## Geometric transient and apparent cycle lag from a clean surface

### Model and conventions

A hydrogen-free silicon surface is etched in cycles of two half-cycles. Chlorine first modifies the surface, then Ar ions remove modified material. The surface is divided into many equal patches, each either bare or modified. The premises are these:

- Chlorination converts a fraction $a$ of the bare patches and removes nothing.
- The ion step removes a fraction $b$ of the modified patches and leaves bare patches untouched.
- Each removed patch takes a silicon thickness $h$ with it and exposes one bare patch, which stays bare until the next chlorination.
- The fractions satisfy $0<a\le 1$ and $0<b\le 1$ and have the same values in every cycle, the first included. There is therefore no nucleation barrier.
- No patch is modified before the first cycle. This defines the clean surface.

Let $m_n$ be the modified fraction after the chlorination of cycle $n$, and $s_n$ the modified fraction left after the ion step of that cycle. The two half-cycles give

$$m_n=s_{n-1}+a(1-s_{n-1}),\qquad s_n=(1-b)\,m_n,\qquad s_0=0 .$$

The etch per cycle (EPC) of cycle $n$, averaged over the surface, and the total depth after $N$ cycles are

$$E_n=h\,b\,m_n,\qquad D_N=\sum_{n=1}^{N}E_n .$$

The steady EPC is the limit $E_\infty=\lim_{n\to\infty}E_n$.

The model surface has the assumed values $a=$ 0.3, $b=$ 0.2 and $h=$ 0.5 nm. Applying the two half-cycles six times from $s_0=0$ gives this record:

| Cycle $n$ | $E_n$ (nm) | $D_n$ (nm) | $D_n/n$ (nm) |
|---|---|---|---|
| 1 | 0.0300 | 0.0300 | 0.0300 |
| 2 | 0.0468 | 0.0768 | 0.0384 |
| 3 | 0.0562 | 0.1330 | 0.0443 |
| 4 | 0.0615 | 0.1945 | 0.0486 |
| 5 | 0.0644 | 0.2589 | 0.0518 |
| 6 | 0.0661 | 0.3250 | 0.0542 |

The task is to find the steady EPC from this record and to predict the depth after 100 cycles.

### A wrong attempt

**The following calculation is wrong.**

> Six cycles remove a depth $D_6=$ 0.3250 nm. Each cycle contributes the steady EPC, so
>
> $$D_6=6E_\infty .$$
>
> Hence $E_\infty=D_6/6=$ 0.0542 nm. After 100 cycles the depth is 100 times this value, or 5.42 nm.

### The symptom

A steady EPC is one number, independent of the cycle at which the record is cut. The same division after three cycles gives 0.0443 nm, whereas after six cycles it gives 0.0542 nm. The supposed constant changes with the length of the record.

The last row shows a second contradiction. The sixth cycle alone removes 0.0661 nm, more than the value claimed for every cycle. The increments are also still rising, since $E_6>E_5$.

### The faulty line

The faulty line is $D_6=6E_\infty$. By definition, $D_6$ is the sum $E_1+E_2+\dots+E_6$. Dividing it by 6 gives the mean EPC of the first six cycles. This mean would equal $E_\infty$ if all six increments were equal to $E_\infty$, but the record shows that they differ. The sum has to be evaluated with the transient in it.

### The mended derivation

**Recursion.** Inserting $s_{n-1}=(1-b)m_{n-1}$ into the chlorination balance gives, for $n\ge 2$,

$$m_n=a+(1-a)(1-b)\,m_{n-1}=a+r\,m_{n-1},\qquad r=(1-a)(1-b).$$

The factor $r$ is the probability that a bare patch escapes chlorination multiplied by the probability that a modified patch escapes removal. The premises give $0\le r<1$.

**Steady state.** Setting $m_n=m_{n-1}=m_\infty$ yields

$$m_\infty=\frac{a}{1-r},\qquad E_\infty=\frac{h\,a\,b}{1-r}=\frac{h\,a\,b}{a+b-ab}.$$

**Transient.** Subtracting the steady equation from the recursion leaves

$$m_n-m_\infty=r\,(m_{n-1}-m_\infty).$$

On the clean surface $m_1=a=(1-r)m_\infty$, so the first deviation is $m_1-m_\infty=-r\,m_\infty$. Each further cycle multiplies the deviation by $r$. Therefore $m_n=m_\infty(1-r^n)$, and

$$\boxed{E_n=E_\infty\,(1-r^n)}$$

**Depth.** The finite geometric sum $\sum_{n=1}^{N}r^n=r(1-r^N)/(1-r)$ gives

$$D_N=E_\infty\left[N-\frac{r}{1-r}\,(1-r^N)\right].$$

With the abbreviation $L=r/(1-r)$ this becomes

$$D_N=E_\infty(N-L)+E_\infty L\,r^N .$$

The last term tends to zero as $N$ grows. The depth thus approaches a straight line of slope $E_\infty$, which crosses zero depth at

$$\boxed{N=L=\frac{r}{1-r}}$$

This intercept is the apparent cycle lag. It is not a period without etching, because the first cycle already removes $E_1=hab>0$. The lag is the summed shortfall of all cycles, measured in units of the steady EPC:

$$L=\sum_{n=1}^{\infty}\frac{E_\infty-E_n}{E_\infty}=\sum_{n=1}^{\infty}r^n .$$

**Limiting cases.** If $a=1$, every chlorination restores full modification, whatever the previous ion step left behind. If $b=1$, every cycle begins on a bare surface. In both cases $r=0$, and the EPC is steady from the first cycle. The transient therefore requires both half-cycles to be incomplete.

**Exchange symmetry.** Both $r$ and $E_\infty$ are unchanged when $a$ and $b$ are exchanged. A depth record from a clean surface therefore cannot tell which half-cycle has the smaller conversion.

### The size of the error

For the model surface $r=$ 0.560, the lag is $L=$ 1.27 cycles, and the steady EPC is $E_\infty=$ 0.0682 nm. Dividing the depth formula by $N E_\infty$ gives the relative error of the mean:

$$\frac{D_N/N-E_\infty}{E_\infty}=-\frac{L}{N}\,(1-r^N).$$

For $r>0$ it is negative, so the slip underestimates the steady EPC. After six cycles the mean is low by 20.6 percent.

The correct depth after 100 cycles is 6.73 nm, against the 5.42 nm of the wrong attempt. A process stopped at 100 cycles in order to reach the smaller depth would etch 1.31 nm too far.

The EPC of a single cycle, $E_n$, is compared with the mean $D_n/n$ for a clean start with $a=$ 0.3, $b=$ 0.2 and $h=$ 0.5 nm. Points mark the six recorded cycles, and the curves show the formulas, which have physical meaning only at whole $n$. Both quantities rise towards $E_\infty$, but $E_n$ soon levels off there, while the mean is still visibly too low at the end of the plotted range.

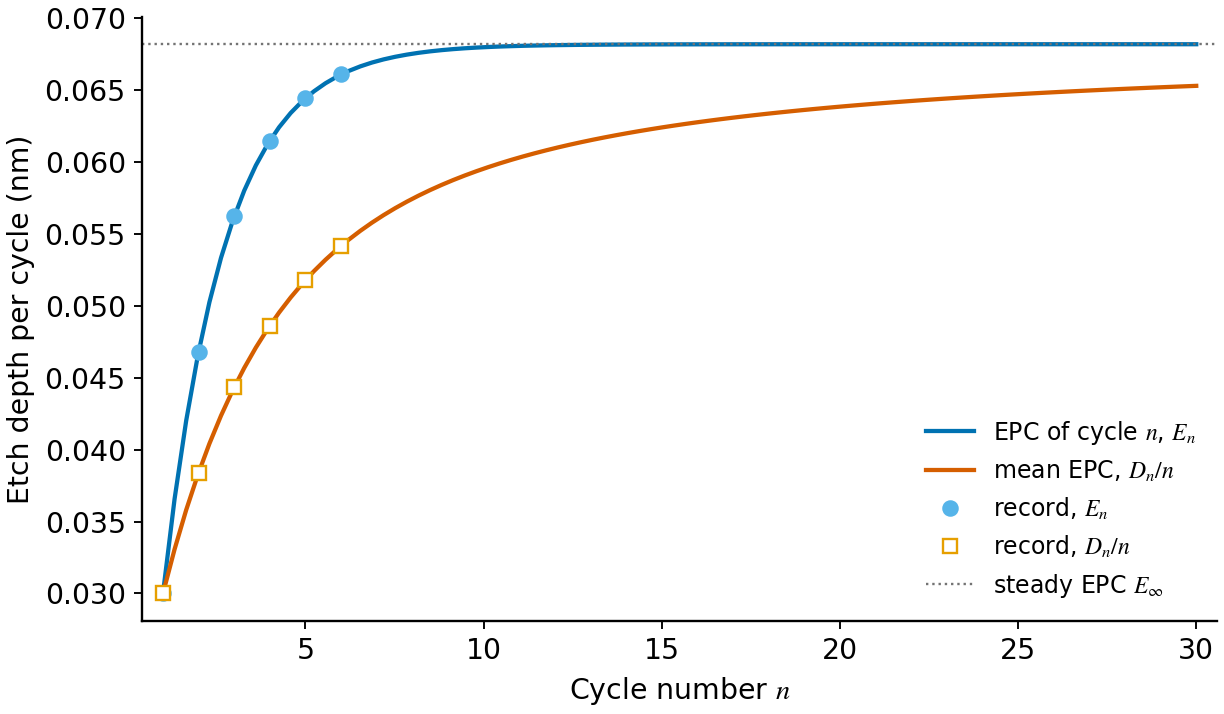

The mean also converges differently from the EPC itself. The EPC of cycle $n$ is low by the fraction $r^n$, which falls geometrically. The mean is low by $L(1-r^N)/N$, which approaches $L/N$, because the early shortfall remains in the total. For a relative tolerance $\delta=$ 0.01, the two conditions are as follows:

- The EPC lies within the tolerance once $n\ge\ln\delta/\ln r=$ 7.94.
- The mean certainly lies within it once $N\ge L/\delta=$ 127, since $1-r^N<1$.

### Reading the steady EPC from depths

**Slope of a later window.** Discard the first $N$ cycles and use the next $N$. The depth formula gives

$$\frac{D_{2N}-D_N}{N}=E_\infty\left[1-\frac{L}{N}\,r^N(1-r^N)\right].$$

The relative error is $r^N$ times that of the mean over the first $N$ cycles. With $N=6$ it falls from 20.6 percent to 0.634 percent.

**Three successive increments.** For $r>0$, the differences $E_{n+1}-E_n=E_\infty r^n(1-r)$ form a geometric sequence. Hence

$$r=\frac{E_3-E_2}{E_2-E_1},\qquad E_\infty=E_1+\frac{E_2-E_1}{1-r}.$$

The first three rows of the record give $r=$ 0.560 and $E_\infty=$ 0.0682 nm, in agreement with the values computed from $a$, $b$ and $h$. The record that misled the division by cycle number thus contains the steady EPC, provided that the increments obey the model.

### Dependence on the starting surface and on exposure

**Starting surface.** Let a fraction $s_0$ of the patches be modified before the first cycle, and let $b<1$ and $r>0$. The steady fraction left after an ion step is $s_\infty=(1-b)m_\infty$. The first chlorination now gives $m_1-m_\infty=(1-a)(s_0-s_\infty)$. Since $(1-a)s_\infty=r\,m_\infty$, the recursion leads to

$$E_n=E_\infty\left[1-\left(1-\frac{s_0}{s_\infty}\right)r^n\right].$$

The lag becomes $L(1-s_0/s_\infty)$. It vanishes for $s_0=s_\infty$ and is negative for $s_0>s_\infty$. The lag $r/(1-r)$ thus belongs to the clean start $s_0=0$.

**Exposure.** Let both conversions be first order with constant rate coefficients $k_A$ and $k_B$, acting for times $t_A$ and $t_B$. With $X=k_At_A$ and $Y=k_Bt_B$, the fractions are $a=1-e^{-X}$ and $b=1-e^{-Y}$. Then $r=e^{-(X+Y)}$, and

$$L=\frac{1}{e^{X+Y}-1}.$$

The lag depends on the sum $S=X+Y$. The steady EPC also depends on how the sum is divided:

$$E_\infty=h\,\frac{1+e^{-S}-e^{-X}-e^{-Y}}{1-e^{-S}}.$$

At fixed $S$, the inequality of arithmetic and geometric means gives $e^{-X}+e^{-Y}\ge 2e^{-S/2}$, with equality at $X=Y$. The largest steady EPC at fixed lag is therefore

$$E_{\infty,\max}=h\,\frac{(1-e^{-S/2})^2}{1-e^{-S}}=h\tanh\frac{S}{4}.$$

Two processes with the same lag can thus have different steady EPCs. The lag fixes $r$, while the slope of the depth line carries the further information about $h$ and the division of the exposure.